Dear colleague,

A polar molecule computed in a periodic cubic cell sits in the field of its own images. Under the premises below, that field raises the dipole component and the polarisability along each principal axis by one factor for that axis, which you can remove before comparing them with a measurement. I derive the factor twice, by summing fields in real space and by minimising an energy built in reciprocal space.

## Premises and result

I use Gaussian units, in which a polarisability is a volume. To pass to SI, multiply a polarisability by $4\pi\varepsilon_0$, and divide a field or a Coulomb energy written in terms of dipole moments by $4\pi\varepsilon_0$. A dipole points from negative to positive charge.

The cell is a cube of edge $L$ and volume $V=L^3$. It holds one neutral molecule, repeated at the sites $\mathbf R=L(n_1,n_2,n_3)$ with integer $n_i$. The nuclei, and with them the orientation, are held fixed. The molecule is represented by its dipole moment $\mathbf p$, with no higher multipoles. It responds linearly to the local field $\mathbf F$, the field of everything other than the molecule itself:

$$p=p_0+aF. \tag{1}$$

Here $p_0$ is the permanent dipole and $a$ the polarisability of the isolated molecule. The polarisability is a symmetric tensor with positive principal values. Equation (1), like the later equations for $p$ in light type, refers to the components along one principal axis.

The boundary condition is that the electrostatic potential of the molecular charges is periodic. The gradient of a periodic function integrates to zero over a cell, so the field of these charges, the molecule's own field included, has zero cell average. This is what I mean by zero average internal field. A uniform field $\mathbf E$ is applied in addition. It is then the cell average of the total field, that is, the macroscopic field.

With the polarisation $P=p/V$, the cell yields an apparent permanent dipole, an apparent polarisability and a dielectric constant:

$$p^*=p\big|_{E=0},\qquad a^*=\frac{dp}{dE},\qquad \varepsilon=1+4\pi\frac{dP}{dE}=1+\frac{4\pi a^*}{V}. \tag{2}$$

Let $y=4\pi a/(3{V})$, and take $y<1$. I shall show that the images produce at the molecule the field

$$\mathbf F_{\rm img}=\frac{4\pi\mathbf p}{3{V}}, \tag{3}$$

that consequently

$$a^*=\frac{a}{1-y},\qquad p^*=\frac{p_0}{1-y}, \tag{4}$$

and that the polarisability of the isolated molecule follows from the Clausius–Mossotti relation

$$a=\frac{3{V}}{4\pi}\,\frac{\varepsilon-1}{\varepsilon+2}. \tag{5}$$

## First route: fields in real space

**One dipole.** A point dipole at the origin has the potential $\phi=\mathbf p\cdot\mathbf r/r^3$. With $\mathbf n=\mathbf r/r$, its field for $r>0$ is

$$\mathbf E_{\rm dip}(\mathbf r)=-\nabla\phi=\frac{3(\mathbf p\cdot\mathbf n)\,\mathbf n-\mathbf p}{r^3}. \tag{6}$$

At the origin I take the gradient in the sense of distributions, so that Gauss's theorem holds for volumes containing the dipole. Since $\int n_in_j\,d\Omega=(4\pi/3)\delta_{ij}$, the integral of the field over a ball of any radius $b$ is

$$\int_{r<b}\mathbf E_{\rm dip}\,d^3r=-\oint\phi\,\mathbf n\,dS=-\int(\mathbf p\cdot\mathbf n)\,\mathbf n\,d\Omega=-\frac{4\pi}{3}\mathbf p. \tag{7}$$

The field (6) falls as $r^{-3}$, while the number of sites in a shell of fixed thickness grows as $r^2$. The lattice sum of the fields therefore does not converge absolutely, and its order has to be specified. I start from a finite cubic block of $(2N+1)^3$ cells, with $|n_i|\le N$ and the same dipole in each. Its field is

$$\mathbf E^{(N)}(\mathbf r)=\sum_{\mathbf R\in\text{block}}\mathbf E_{\rm dip}(\mathbf r-\mathbf R).$$

**The field at the central site.** The block is unchanged by the reflection of any coordinate and by any permutation of the axes. The reflections cancel the sums of $R_iR_j/R^5$ with $i\ne j$. The permutations make the three sums with $i=j$ equal, so that each is one third of their total. Summing over the block without its centre, we have

$$\sum_{\mathbf R\ne0}\frac{R_iR_j}{R^5}=\frac{\delta_{ij}}{3}\sum_{\mathbf R\ne0}\frac1{R^3},\qquad\text{hence}\qquad\sum_{\mathbf R\ne0}\mathbf E_{\rm dip}(-\mathbf R)=0. \tag{8}$$

The other dipoles of the block produce no field at the central molecule, whatever the direction of $\mathbf p$.

**The average over the central cell.** Integrate $\mathbf E^{(N)}$ over the central cell and shift the variable by $\mathbf R$ in each term. The shifted cells tile the block, so the result is the integral of a single dipole field over the whole block. Divide the block into a ball around the origin and a remainder. The remainder has the reflection and permutation symmetries used in (8), and its integral vanishes for the same reason. The ball contributes (7). For every $N$, therefore,

$$\big\langle\mathbf E^{(N)}\big\rangle=\frac1V\int_{\text{block}}\mathbf E_{\rm dip}\,d^3r=-\frac{4\pi\mathbf p}{3{V}}. \tag{9}$$

The block thus has a nonzero average field in its central cell and does not yet meet our boundary condition.

**The infinite block.** For $\mathbf r$ in a bounded region, the difference $\mathbf E_{\rm dip}(\mathbf r-\mathbf R)-\mathbf E_{\rm dip}(-\mathbf R)$ falls as $R^{-4}$, so its sum over distant sites converges absolutely and uniformly. Together with (8), this shows that $\mathbf E^{(N)}$ has a limit $\mathbf E^{(\infty)}$, which keeps the properties (8) and (9).

This limit is periodic. Moving $\mathbf r$ by one cell edge is equivalent to removing one face layer of the block and adding a layer on the opposite side. The two layers hold $2(2N+1)^2$ dipoles, each at least $(N-\tfrac{1}{2})L$ from any point of the central cell. By (6), a dipole at distance $r$ gives a field of magnitude at most $2|\mathbf p|/r^3$. The change in the field is then at most

$$\frac{4(2N+1)^2}{(N-\frac{1}{2})^3}\,\frac{|\mathbf p|}{V},$$

which tends to zero as $1/N$. For any other fixed cell the distances change by a fixed amount, and the conclusion is the same.

**Imposing the boundary condition.** The field we want and $\mathbf E^{(\infty)}$ are both periodic and free of curl, and they have the same sources. Each component of their difference is a bounded harmonic function, which by Liouville's theorem is a constant. The constant must cancel the average (9), so it equals $+4\pi\mathbf p/(3{V})$. At the central site it adds to the vanishing sum (8), and the image field is

$$\mathbf F_{\rm img}=0+\frac{4\pi\mathbf p}{3{V}}.$$

This is (3). The image field is parallel to $\mathbf p$, so it does not couple the principal axes of the molecule, however these lie in the cube.

**Self-consistency.** The local field is $F=E+4\pi p/(3{V})$. Inserting it in (1) gives $p=p_0+aE+yp$, or

$$p=\frac{p_0+aE}{1-y}. \tag{10}$$

The value at $E=0$ and the slope are the two relations (4). From (2) we then find

$$\varepsilon-1=\frac{3y}{1-y},\qquad\varepsilon+2=\frac{3}{1-y}. \tag{11}$$

The quotient of these is $(\varepsilon-1)/(\varepsilon+2)=y$, which is (5).

## Second route: energy in reciprocal space

**A smooth dipole.** Now spread the dipole over a normalised Gaussian of assumed width $\sigma$, so that one molecule has the charge density

$$\rho(\mathbf r)=-\mathbf p\cdot\nabla g(r),\qquad g(r)=\frac{e^{-r^2/2\sigma^2}}{(2\pi\sigma^2)^{3/2}}.$$

Integration by parts shows that its total charge is zero and its dipole moment is $\mathbf p$. Expand the periodic density as $\sum_{\mathbf G}\rho_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}$, where $\mathbf G=(2\pi/L)(m_1,m_2,m_3)$ with integer $m_i$. The Fourier transform of $g$ is $e^{-\sigma^2G^2/2}$, and Poisson's equation $\nabla^2\phi=-4\pi\rho$ gives, for $\mathbf G\ne0$,

$$\rho_{\mathbf G}=-\frac{i\,\mathbf G\cdot\mathbf p}{V}\,e^{-\sigma^2G^2/2},\qquad\phi_{\mathbf G}=\frac{4\pi\rho_{\mathbf G}}{G^2}.$$

A potential written as such a series is periodic, so the boundary condition holds from the start. Its constant term does not enter the energy, because the cell is neutral.

**The periodic and the isolated energy.** The Coulomb energy per cell is half the cell integral of density times potential. By Parseval's theorem,

$$U_{\rm per}=\frac V2\sum_{\mathbf G\ne0}\overline{\rho_{\mathbf G}}\,\phi_{\mathbf G}=\frac{2\pi}{V}\sum_{\mathbf G\ne0}\frac{(\mathbf G\cdot\mathbf p)^2}{G^2}\,e^{-\sigma^2G^2}, \tag{12}$$

where the bar denotes the complex conjugate. This sum converges absolutely and may be taken shell by shell. The reciprocal lattice is cubic, so on each shell the mean of $G_iG_j/G^2$ is $\delta_{ij}/3$. Adding and subtracting a term with $\mathbf G=0$, we obtain

$$U_{\rm per}=\frac{2\pi|\mathbf p|^2}{3{V}}\Big(\sum_{\text{all }\mathbf G}e^{-\sigma^2G^2}-1\Big). \tag{13}$$

For the isolated molecule, $V^{-1}\sum_{\mathbf G}$ in (12) is replaced by $\int d^3G/(2\pi)^3$. The angular average is again one third, and

$$U_{\rm iso}=\frac{2\pi|\mathbf p|^2}{3}\int_0^\infty\frac{4\pi G^2\,dG}{(2\pi)^3}\,e^{-\sigma^2G^2}=\frac{2\pi|\mathbf p|^2}{3\,(4\pi\sigma^2)^{3/2}}. \tag{14}$$

**The energy due to the images.** The Gaussian is smooth and decreases rapidly, so Poisson's summation formula applies:

$$\frac1V\sum_{\text{all }\mathbf G}e^{-\sigma^2G^2}=\frac1{(4\pi\sigma^2)^{3/2}}\sum_{\text{all }\mathbf R}e^{-R^2/4\sigma^2}. \tag{15}$$

When this is inserted in (13), the term $\mathbf R=0$ reproduces (14). The difference $\Delta U=U_{\rm per}-U_{\rm iso}$ is therefore

$$\Delta U=-\frac{2\pi|\mathbf p|^2}{3{V}}(1-\eta),\qquad\eta=\frac{V}{(4\pi\sigma^2)^{3/2}}\sum_{\mathbf R\ne0}e^{-R^2/4\sigma^2}. \tag{16}$$

Each term of $\eta$ is $V$ times the overlap integral of $g$ with one of its images. As $\sigma/L\to0$ the exponentials overcome the factor $\sigma^{-3}$, and $\eta\to0$. What remains of $\Delta U$ comes from the $-1$ in (13), that is, from the absence of the term $\mathbf G=0$.

You can check (16) by direct summation. For $\sigma=L/7$, equations (12) and (14) give 0.333260 for $-V\Delta U/(2\pi|\mathbf p|^2)$, and $(1-\eta)/3$ is 0.333260.

A field $\mathbf F$ acting on a dipole changes the energy by $-\mathbf F\cdot d\mathbf p$ when the dipole changes by $d\mathbf p$. The image field is thus

$$\mathbf F_{\rm img}=-\frac{\partial\,\Delta U}{\partial\mathbf p}=\frac{4\pi\mathbf p}{3{V}}(1-\eta),$$

which becomes (3) in the point limit. I take that limit from here on; for a finite width, replace $y$ by $(1-\eta)y$ in (4).

**Minimisation.** The internal energy of the isolated molecule, measured from its minimum, is $(p-p_0)^2/(2a)$ for each principal axis. This is the function that yields (1) when $-pF$ is added and the sum is minimised. It is the whole cost of polarising the isolated molecule and so includes the self-energy $U_{\rm iso}$. The lattice adds $\Delta U$ and the applied field adds $-pE$:

$$U(p)=\frac{(p-p_0)^2}{2a}-\frac{2\pi p^2}{3{V}}-pE. \tag{17}$$

The curvature is $1/a-4\pi/(3{V})=(1-y)/a$, so there is a unique minimum when $y<1$. Setting $dU/dp=0$ places it at $p=(p_0+aE)/(1-y)$, where

$$U_{\min}(E)=-\frac{1}{1-y}\Big(\frac{2\pi p_0^2}{3{V}}+p_0E+\frac{1}{2}aE^2\Big). \tag{18}$$

Since $U$ is stationary in $p$, the dipole is $-dU_{\min}/dE$. The term of (18) linear in $E$ gives $p^*=p_0/(1-y)$ and the quadratic term gives $a^*=a/(1-y)$, which proves (4). The second relation can be written as $1/a=1/a^*+4\pi/(3{V})$. With $a^*=V(\varepsilon-1)/(4\pi)$ from (2), it becomes

$$\frac1a=\frac{4\pi}{V}\Big(\frac1{\varepsilon-1}+\frac{1}{3}\Big)=\frac{4\pi}{3{V}}\,\frac{\varepsilon+2}{\varepsilon-1},$$

and this is (5) again.

## A model molecule

Take a model of a linear polar process-gas molecule. I assume a permanent dipole of 2 D along its axis, polarisabilities of 4 Å³ along the axis and 3 Å³ across it, and a width $\sigma$ of 1 Å. The results that follow are those of this model.

In a cube of edge 12 Å the overlap term $\eta$ is 5.4 × 10⁻¹⁴, so I use the point-dipole formulas. Along the axis, $y$ is 0.00970, and both the dipole and the polarisability are raised by 0.979 %. With no applied field, the image field, which is $p^*/(3\varepsilon_0V)$ in SI, amounts to 0.147 V/nm. By (18) the images lower the energy by 3.06 meV per cell. The axial quantities depend on the cell edge as follows.

| $L$ (Å) | $y$ | $p^*$ (D) | $a^*$ (Å³) | $\varepsilon$ |
|---|---|---|---|---|
| 8 | 0.0327 | 2.0677 | 4.1353 | 1.10150 |
| 12 | 0.00970 | 2.0196 | 4.0392 | 1.02937 |
| 16 | 0.00409 | 2.0082 | 4.0164 | 1.01232 |
| 24 | 0.00121 | 2.0024 | 4.0049 | 1.00364 |

To keep the relative excess $y/(1-y)$ below a tolerance $t$ without correcting it, you need $L^3>4\pi a(1+t)/(3t)$. For a tolerance of 0.001 the edge must exceed 25.6 Å.

Each principal axis has its own factor. Across the axis the apparent polarisability in the 12 Å cube is 3.0220 Å³. Subtracting the two apparent values gives

$$a^*_\parallel-a^*_\perp=\frac{a_\parallel-a_\perp}{(1-y_\parallel)(1-y_\perp)},$$

so the anisotropy is raised by 1.72 %. You should therefore apply (5) to each principal value before averaging over directions.

Because each principal axis has its own factor $1/(1-y)$, the axial values, the transverse polarisability and the anisotropy exceed those of the isolated molecule by different fractions, plotted here against the cell edge for $a_\parallel$ = 4 Å³ and $a_\perp$ = 3 Å³. All three excesses fall nearly as $L^{-3}$, and that of the anisotropy is the largest at every edge. The axial curve crosses the tolerance of 0.1 % at 25.6 Å, where the transverse polarisability already meets it and the anisotropy does not yet.

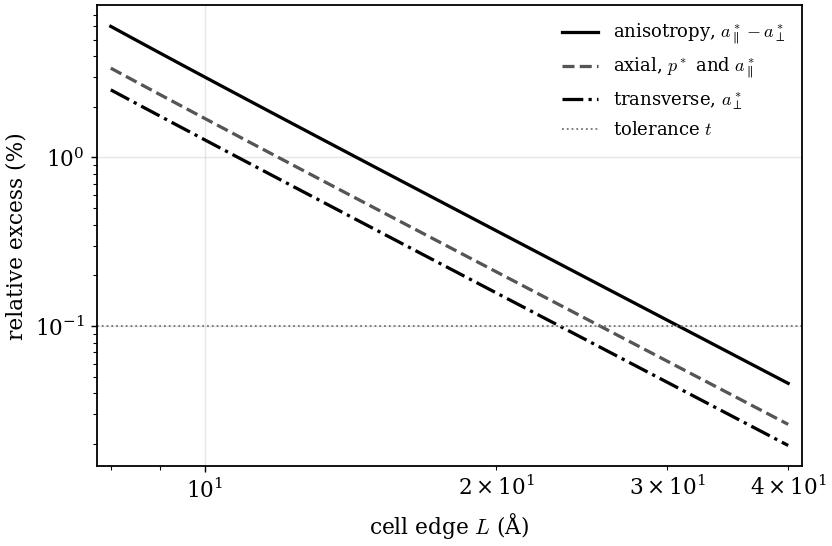

For the reverse problem, (11) shows that the enhancement factor is $(\varepsilon+2)/3$, and hence

$$p_0=\frac{3p^*}{\varepsilon+2}.$$

Suppose, as made-up readings, that the same cube returns an axial dielectric constant of 1.03 and a dipole of 2.05 D. The apparent polarisability $V(\varepsilon-1)/(4\pi)$ is then 4.125 Å³. The isolated molecule has a polarisability of 4.084 Å³ and a permanent dipole of 2.030 D.

## What each route assumes

**The first route** takes the molecules to be point dipoles and uses the response law (1) directly, with no energy function. It needs an order of summation, for which I chose cubic blocks. The result does not depend on that choice: any order that converges to a periodic field with the same sources gives a field differing by a constant, and the boundary condition removes the constant. This route solves the self-consistency equation for any $y\ne1$ and makes no statement about the stability of the solution.

**The second route** assumes a spherical Gaussian profile whose width does not change with the field, and an internal energy quadratic in the dipole. It needs no order of summation, because the boundary condition is built into the Fourier series and the sums converge absolutely. It supplies the overlap term $\eta$ for that profile. It also shows that $y<1$ is the condition for stability against a change of dipole that is the same in every cell.

**Both routes** assume one neutral molecule per cell, linear response and no higher multipoles. Both hold the nuclei fixed, so $\varepsilon$ contains no contribution from vibration or from reorientation of the permanent dipole. They share two further premises, whose roles follow from the formulas above.

The first is the cubic shape. For a rectangular cell, (12) and (14) give $\Delta U=-(2\pi/V)\sum_{ij}C_{ij}p_ip_j$, so that the image field has the components $(4\pi/V)\sum_jC_{ij}p_j$, with

$$C_{ij}=\frac{V\,\delta_{ij}}{3\,(4\pi\sigma^2)^{3/2}}-\sum_{\mathbf G\ne0}\frac{G_iG_j}{G^2}\,e^{-\sigma^2G^2}.$$

By (15) the trace of $C$ is $1-\eta$ for any such cell, and cubic symmetry divides it equally among the three axes. For a cell of edges $L$, $L$ and $2L$, with $\sigma=L/7$, the sum gives 0.72 along each short edge and −0.44 along the long one. The negative value means that the images oppose a dipole lying along the long edge, so (3) to (5) do not carry over to that cell.

The second is the zero average internal field. Suppose instead that the molecular charges produce an average field $-4\pi\nu P$ along the axis considered, where the number $\nu$ specifies the boundary condition. In an applied field $E_{\rm ext}$ the macroscopic field is then $E=E_{\rm ext}-4\pi\nu P$, and (10) becomes

$$p=\frac{p_0+aE_{\rm ext}}{1-(1-3\nu)\,y}.$$

For $\nu=1/3$, the average field found in (9), the molecule responds as if it were isolated. For $\nu=1$, which fixes the displacement $E+4\pi P$, the factor is $1/(1+2y)$, or 0.9810 along the axis of the model in the 12 Å cube. The enhancement $1/(1-y)$ belongs to $\nu=0$, so you should divide it out of a computed dipole or polarisability when the cell is cubic and the potential of its charges is periodic.